# Equal Rashba and Dresselhaus constants in a gated well: exchange, correlation and the spin helix

## The problem

**Lecturer:** Take a model of a gated InGaAs/InAlAs quantum well. Its electrons move in the $xy$ plane, in one parabolic subband of zero thickness, with no magnetic field. Each has the kinetic and spin-orbit Hamiltonian

$$h=\frac{p_x^2+p_y^2}{2m}+\frac{\alpha}{\hbar}(\sigma_xp_y-\sigma_yp_x)+\frac{\beta}{\hbar}(\sigma_xp_x-\sigma_yp_y). \tag{1}$$

The $\sigma_i$ are Pauli matrices. The effective mass $m$, the Rashba constant $\alpha$ and the Dresselhaus constant $\beta$ are uniform in the plane. For $N$ electrons,

$$H=\sum_j\left[h_j+v(\mathbf r_j)\right]+W,\qquad W=\sum_{i<j}\frac{C}{|\mathbf r_i-\mathbf r_j|},\qquad C=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r}.$$

The potential $v$ is independent of spin, and wave functions vanish at the edge of the sample. The gate voltage sets $\alpha=\alpha_0+\eta V_g$. All five parameters below are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| $m/m_e$ | 0.05 |
| $\varepsilon_r$ | 13 |
| $\beta$ | 4 meV nm |
| $\alpha_0$ | 2 meV nm |
| $\eta$ | 5 meV nm/V |

There are five tasks.

- **(a)** Find the gate voltage, with $\alpha>0$, at which a local spin rotation can remove the spin-orbit coupling.
- **(b)** Construct the rotation and find the energy shift per electron.
- **(c)** Show that the ground-state density $n(\mathbf r)$ and the exchange-correlation energy $E_{xc}$ are those for $\alpha=\beta=0$.
- **(d)** At that voltage, take a uniform, unpolarised gas of sheet density $n$ = 5 × 10¹¹ cm⁻². Find the kinetic, spin-orbit and exchange energies per electron of its Kohn-Sham determinant.
- **(e)** Find the wave number and period of the spin texture. If the spin points along $z$ at the origin, find its direction a distance $d$ = 100 nm along the winding direction.

## (a) The field strength

**Student:** The coupling depends on momentum. How can a rotation that depends on position remove it?

**Lecturer:** Write it as a vector potential. Collect the coefficients of $p_x$ and $p_y$ in (1) and define the SU(2) potential

$$\mathcal A_x=\frac m\hbar(\beta\sigma_x-\alpha\sigma_y),\qquad \mathcal A_y=\frac m\hbar(\alpha\sigma_x-\beta\sigma_y).$$

Different Pauli matrices anticommute, so $\mathcal A_x^2=\mathcal A_y^2=m^2(\alpha^2+\beta^2)/\hbar^2$. With $\Pi_i=p_i+\mathcal A_i$, completing the square gives

$$h=\frac{\Pi_x^2+\Pi_y^2}{2m}-\frac{m(\alpha^2+\beta^2)}{\hbar^2}. \tag{2}$$

We want a unitary spin matrix $U(\mathbf r)$ with $U^\dagger\Pi_iU=p_i$. A potential for which it exists is called a pure gauge.

**Student:** But your potential is constant, so its curl is zero. Isn't it then a pure gauge for any $\alpha$ and $\beta$?

**Lecturer:** Its components are matrices, and their commutator enters. Define the field strength by $[\Pi_x,\Pi_y]=-i\hbar\mathcal F_{xy}$. Using $[\sigma_x,\sigma_y]=2i\sigma_z$,

$$\mathcal F_{xy}=\partial_x\mathcal A_y-\partial_y\mathcal A_x+\frac i\hbar[\mathcal A_x,\mathcal A_y]=\frac{2m^2}{\hbar^3}(\beta^2-\alpha^2)\,\sigma_z. \tag{3}$$

If $U$ exists, then $U^\dagger[\Pi_x,\Pi_y]U=[p_x,p_y]=0$, so $\mathcal F_{xy}$ has to vanish.

Our mass gives $\hbar^2/m$ = 1524 meV nm². At zero gate voltage the coefficient of $\sigma_z$ in $\mathcal F_{xy}/\hbar$ is 1.03 × 10⁻⁵ nm⁻², and no such rotation exists. For positive $\alpha$, the field strength vanishes at $\alpha=\beta$, that is at

$V_g=(\beta-\alpha_0)/\eta$ = (2 meV nm)/(5 meV nm/V) = **0.400 V**.

## (b) The rotation

**Student:** That shows the condition is necessary. You still owe me the rotation.

**Lecturer:** At $\alpha=\beta$ the spin-orbit terms of (1) factorise into $(\alpha/\hbar)(\sigma_x-\sigma_y)(p_x+p_y)$. Introduce the right-handed axes $X,Y,z$ with

$$X=\frac{x+y}{\sqrt2},\quad Y=\frac{y-x}{\sqrt2},\quad \sigma_X=\frac{\sigma_x+\sigma_y}{\sqrt2},\quad \sigma_Y=\frac{\sigma_y-\sigma_x}{\sqrt2}.$$

The coupling becomes $-(2\alpha/\hbar)\sigma_Yp_X$, and

$$h=\frac{(p_X-\hbar q\sigma_Y)^2+p_Y^2}{2m}-E_{so},\qquad q=\frac{2m\alpha}{\hbar^2},\qquad E_{so}=\frac{\hbar^2q^2}{2m}=\frac{2m\alpha^2}{\hbar^2}. \tag{4}$$

Now take

$$U=e^{iqX\sigma_Y}=\cos qX+i\sigma_Y\sin qX.$$

The product rule gives $p_XU=U(p_X+\hbar q\sigma_Y)$, and $U$ commutes with $\sigma_Y$ and $p_Y$. Hence $U^\dagger(p_X-\hbar q\sigma_Y)U=p_X$, and

$$U^\dagger hU=\frac{p_X^2+p_Y^2}{2m}-E_{so}. \tag{5}$$

With the numbers,

$q$ = 2 × (4 meV nm)/(1524 meV nm²) = 0.00525 nm⁻¹,

$E_{so}=\alpha q$ = (4 meV nm) × (0.00525 nm⁻¹) = **0.0210 meV**.

Every one-electron level is lowered by this amount.

## (c) Density and exchange-correlation energy

**Student:** That is one electron. Two electrons at different places get different rotations, so parallel spins stop being parallel. Exchange should notice.

**Lecturer:** Apply $\mathcal U=\prod_jU_j$, where $U_j$ rotates spin $j$ according to the position of electron $j$. It has three properties.

First, it is symmetric in the electron labels, so it preserves antisymmetry. It also preserves the boundary condition, and it turns a Slater determinant into the determinant of the rotated orbitals.

Second, at fixed positions it is a unitary matrix on the spins. The spin sum of $|\Psi|^2$ is therefore unchanged at every configuration, and so are the density and the spin-summed pair density. The Coulomb energy is an integral over that pair density, so it does not register your change of relative spin direction.

Third, it contains no derivatives, and so commutes with the spin-independent $v$ and $W$. Let the label 0 mean $\alpha=\beta=0$. Then (5) gives

$$\mathcal U^\dagger H\,\mathcal U=H_0-NE_{so}. \tag{6}$$

Each eigenstate $\Psi_0$ of $H_0$ gives an eigenstate $\mathcal U\Psi_0$ of $H$ with the same density and an energy lower by $NE_{so}$. Ground states map onto ground states, one to one if they are degenerate.

**Student:** That settles the total energy. But $E_{xc}$ is a difference of functionals, defined for densities other than the ground-state one too. Couldn't it change?

**Lecturer:** Use the constrained search. Define

$$F[n]=\min_{\Psi\to n}\langle\Psi|\textstyle\sum_jh_j+W|\Psi\rangle,\qquad T_s[n]=\displaystyle\min_{\Phi\to n}\langle\Phi|\textstyle\sum_jh_j|\Phi\rangle,$$

$$E_{xc}[n]=F[n]-T_s[n]-E_H[n].$$

Here $\Psi$ runs over antisymmetric states of density $n$, $\Phi$ runs over determinants of density $n$, and $E_H$ is the Hartree energy. By this convention $T_s$ includes the spin-orbit term.

The rotation $\mathcal U$ maps each search set one to one onto itself. By (5), the expectation value in a rotated state is that of the unrotated state without coupling, minus $NE_{so}$. The minima obey the same relation:

$$F[n]=F^0[n]-NE_{so},\qquad T_s[n]=T_s^0[n]-NE_{so}.$$

The Hartree energy is fixed by $n$, and the two shifts cancel:

$$\boxed{E_{xc}[n]=E_{xc}^0[n].} \tag{7}$$

This holds for every density in the domain of the search. Wherever the functional derivative exists, the exchange-correlation potential is therefore the same too. The Kohn-Sham orbitals are $U\varphi_k^0$, with eigenvalues $\epsilon_k^0-E_{so}$.

**Student:** Exchange and correlation might still change by opposite amounts.

**Lecturer:** The exchange energy is $E_x=\langle\Phi|W|\Phi\rangle-E_H$ for the minimising determinant. That determinant is $\mathcal U\Phi_0$, and $\mathcal U$ commutes with $W$. So $E_x$ is unchanged, and then $E_c=E_{xc}-E_x$ is unchanged as well.

**Student:** And if I prefer Kohn-Sham electrons with no spin-orbit term?

**Lecturer:** Then you subtract $T_s^0$ in place of $T_s$, and your remainder is $E_{xc}^0[n]-E_{so}\int n\,d^2r$. It adds the constant $-E_{so}$ to the potential, which leaves the density and the total energy as we found them.

## (d) The uniform gas

**Lecturer:** Replace the edges by a periodic box whose length $L$ along $X$ makes $qL$ a multiple of $2\pi$. Then $U$ is periodic and the proof carries over. Let the area grow, with a uniform positive background that cancels the Hartree energy.

Plane waves with $\sigma_Y=\tau=\pm1$ diagonalise (4):

$$\epsilon_\tau(\mathbf k)=\frac{\hbar^2k^2}{2m}-2\alpha\tau k_X=\frac{\hbar^2|\mathbf k-\tau q\,\mathbf e_X|^2}{2m}-E_{so}. \tag{8}$$

The occupied states fill two discs $D_\tau$, centred at $\tau q\,\mathbf e_X$. Each holds half of the electrons, so $n/2=\pi k_F^2/(2\pi)^2$. With $n$ = 0.00500 nm⁻², their radius is

$k_F=\sqrt{2\pi n}$ = 0.177 nm⁻¹.

**Student:** Then at $k_X=k_F$ the bands are split by $4\alpha k_F$ = 2.84 meV. That is 135 times your shift. How can every electron move by the same $E_{so}$?

**Lecturer:** You compare two states at the same $\mathbf k$. The rotation takes the state $(\mathbf k,\tau)$ to $(\mathbf k+\tau q\,\mathbf e_X,\tau)$, and by (8) its energy there is $\hbar^2k^2/2m-E_{so}$. Your splitting is the vertical distance between two identical parabolas displaced sideways.

What does the coupling do to the parabola of the uncoupled electron? The plot shows that parabola and the two bands (8) near their minima, at $k_Y=0$ and $\alpha=\beta$ = 4 meV nm. Each band keeps the same shape and is moved sideways by $\tau q$, with $q$ = 0.00525 nm⁻¹, and down by $E_{so}$ = 0.0210 meV, so the splitting at fixed $k_X$ grows with $|k_X|$ while the downward shift is the same for every state.

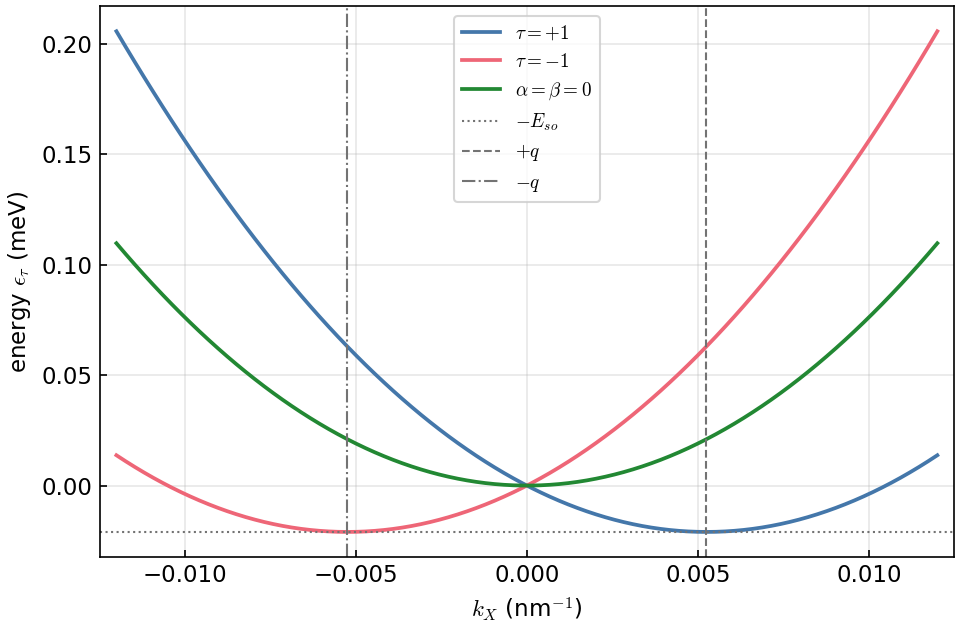

Over a displaced disc, the mean of $k^2$ is $k_F^2/2+q^2$ and the mean of $k_X$ is $\tau q$. The energies per electron are thus

$$\left\langle\frac{p^2}{2m}\right\rangle=\frac{\hbar^2k_F^2}{4m}+E_{so},\qquad \langle-2\alpha\tau k_X\rangle=-2\alpha q=-2E_{so}.$$

The displacement costs $E_{so}$ in kinetic energy and gains $2E_{so}$ from the coupling.

**Student:** I would still like to see $q$ drop out of the exchange integral itself.

**Lecturer:** The two spinors are orthogonal and independent of $\mathbf k$, so exchange acts within each disc. The two-dimensional Fourier transform of $C/r$ is $2\pi C/\kappa$. The exchange energy per electron is then

$$\epsilon_x=-\frac1{2n}\sum_\tau\int_{D_\tau}\frac{d^2k}{(2\pi)^2}\int_{D_\tau}\frac{d^2k'}{(2\pi)^2}\,\frac{2\pi C}{|\mathbf k-\mathbf k'|}.$$

Shifting both variables by $\tau q\,\mathbf e_X$ centres the disc and leaves $\mathbf k-\mathbf k'$ alone, so $q$ is gone.

To finish, integrate at fixed $\kappa=|\mathbf k-\mathbf k'|=2k_Ft$. The weight is the overlap area of two discs whose centres are $\kappa$ apart:

$$S=4k_F^2\int_t^1\sqrt{1-u^2}\,du=2k_F^2\left(\arccos t-t\sqrt{1-t^2}\right).$$

Therefore

$$\iint\frac{d^2k\,d^2k'}{|\mathbf k-\mathbf k'|}=2\pi\int_0^{2k_F}S\,d\kappa=8\pi k_F^3\left(1-\frac13\right)=\frac{16\pi}{3}k_F^3.$$

Inserting this and $n=k_F^2/2\pi$ gives

$$\epsilon_x=-\frac{4Ck_F}{3\pi}. \tag{9}$$

For our permittivity $C$ = 110.8 meV nm, so

$\epsilon_x=-\dfrac{4}{3\pi}$ × (110.8 meV nm) × (0.1772 nm⁻¹) = **−8.33 meV**.

| Energy per electron (meV) | Without coupling | With $\alpha=\beta$ |
|---|---|---|
| Kinetic | 11.969 | 11.990 |
| Spin-orbit | 0 | -0.042 |
| Exchange | -8.332 | -8.332 |
| Sum | 3.637 | 3.616 |

The sums differ by $-E_{so}$. By part (c), correlation adds the same amount to both columns, so the interacting energies per electron differ by $-E_{so}$ too.

## (e) The spin texture

**Student:** If the density and $E_{xc}$ stay the same and the energy moves by a constant, has the coupling done anything observable?

**Lecturer:** It changes the spin density $\mathbf s(\mathbf r)=\langle\sum_j\boldsymbol\sigma_j\,\delta(\mathbf r-\mathbf r_j)\rangle$. Both $\sigma_z$ and $\sigma_X$ anticommute with $\sigma_Y$, so the phases from $U^\dagger$ and $U$ add. For instance, $U^\dagger\sigma_zU=\sigma_ze^{2iqX\sigma_Y}$. With $\sigma_z\sigma_Y=-i\sigma_X$ and $\sigma_X\sigma_Y=i\sigma_z$, the state $\mathcal U\Psi_0$ has

$$s_X=s_X^0\cos QX-s_z^0\sin QX,\qquad s_Y=s_Y^0,\qquad s_z=s_z^0\cos QX+s_X^0\sin QX,$$

where $\mathbf s^0$ is the spin density of $\Psi_0$ and

$$\boxed{Q=2q=\frac{4m\alpha}{\hbar^2}.} \tag{10}$$

This is also the distance between the centres of the two Fermi discs. Here $Q$ = **0.0105 nm⁻¹**, and the period is $2\pi/Q$ = **598 nm**.

**Student:** So the gas in part (d) carries a spin helix?

**Lecturer:** No. It has $\mathbf s^0=0$, and rotating zero gives zero. A helix needs a polarisation perpendicular to $Y$. Prepare a state for which $\mathbf s^0$ is uniform, of size $s_0$, along $z$. Then

$$(s_X,s_Y,s_z)=s_0(-\sin QX,\;0,\;\cos QX).$$

At $X=d$ the angle is $Qd$ = (0.0105 nm⁻¹) × (100 nm) = 1.05 rad, or 60.2°. The spin has turned from $z$ towards $-X$ and points along **(-0.867, 0, 0.498)**.

**Student:** That state need not be stationary. Won't Coulomb collisions and scattering by $v$ erase the helix?

**Lecturer:** $H_0$ contains no spin operator, so it commutes with $\sum_j\sigma_{z,j}$. By (6), $H$ commutes with the rotated operator

$$K=\mathcal U\sum_j\sigma_{z,j}\;\mathcal U^\dagger=\sum_j\left(\sigma_{z,j}\cos QX_j-\sigma_{X,j}\sin QX_j\right).$$

Its expectation value is $\int(s_z\cos QX-s_X\sin QX)\,d^2r$, which for our helix is $s_0$ times the area. The helix amplitude is therefore conserved, with $W$ and $v$ included. This conservation law and equation (7) rest on the same premises: a parabolic band, a coupling linear in momentum with uniform $\alpha=\beta$, and a potential and an interaction that depend on positions and not on spin.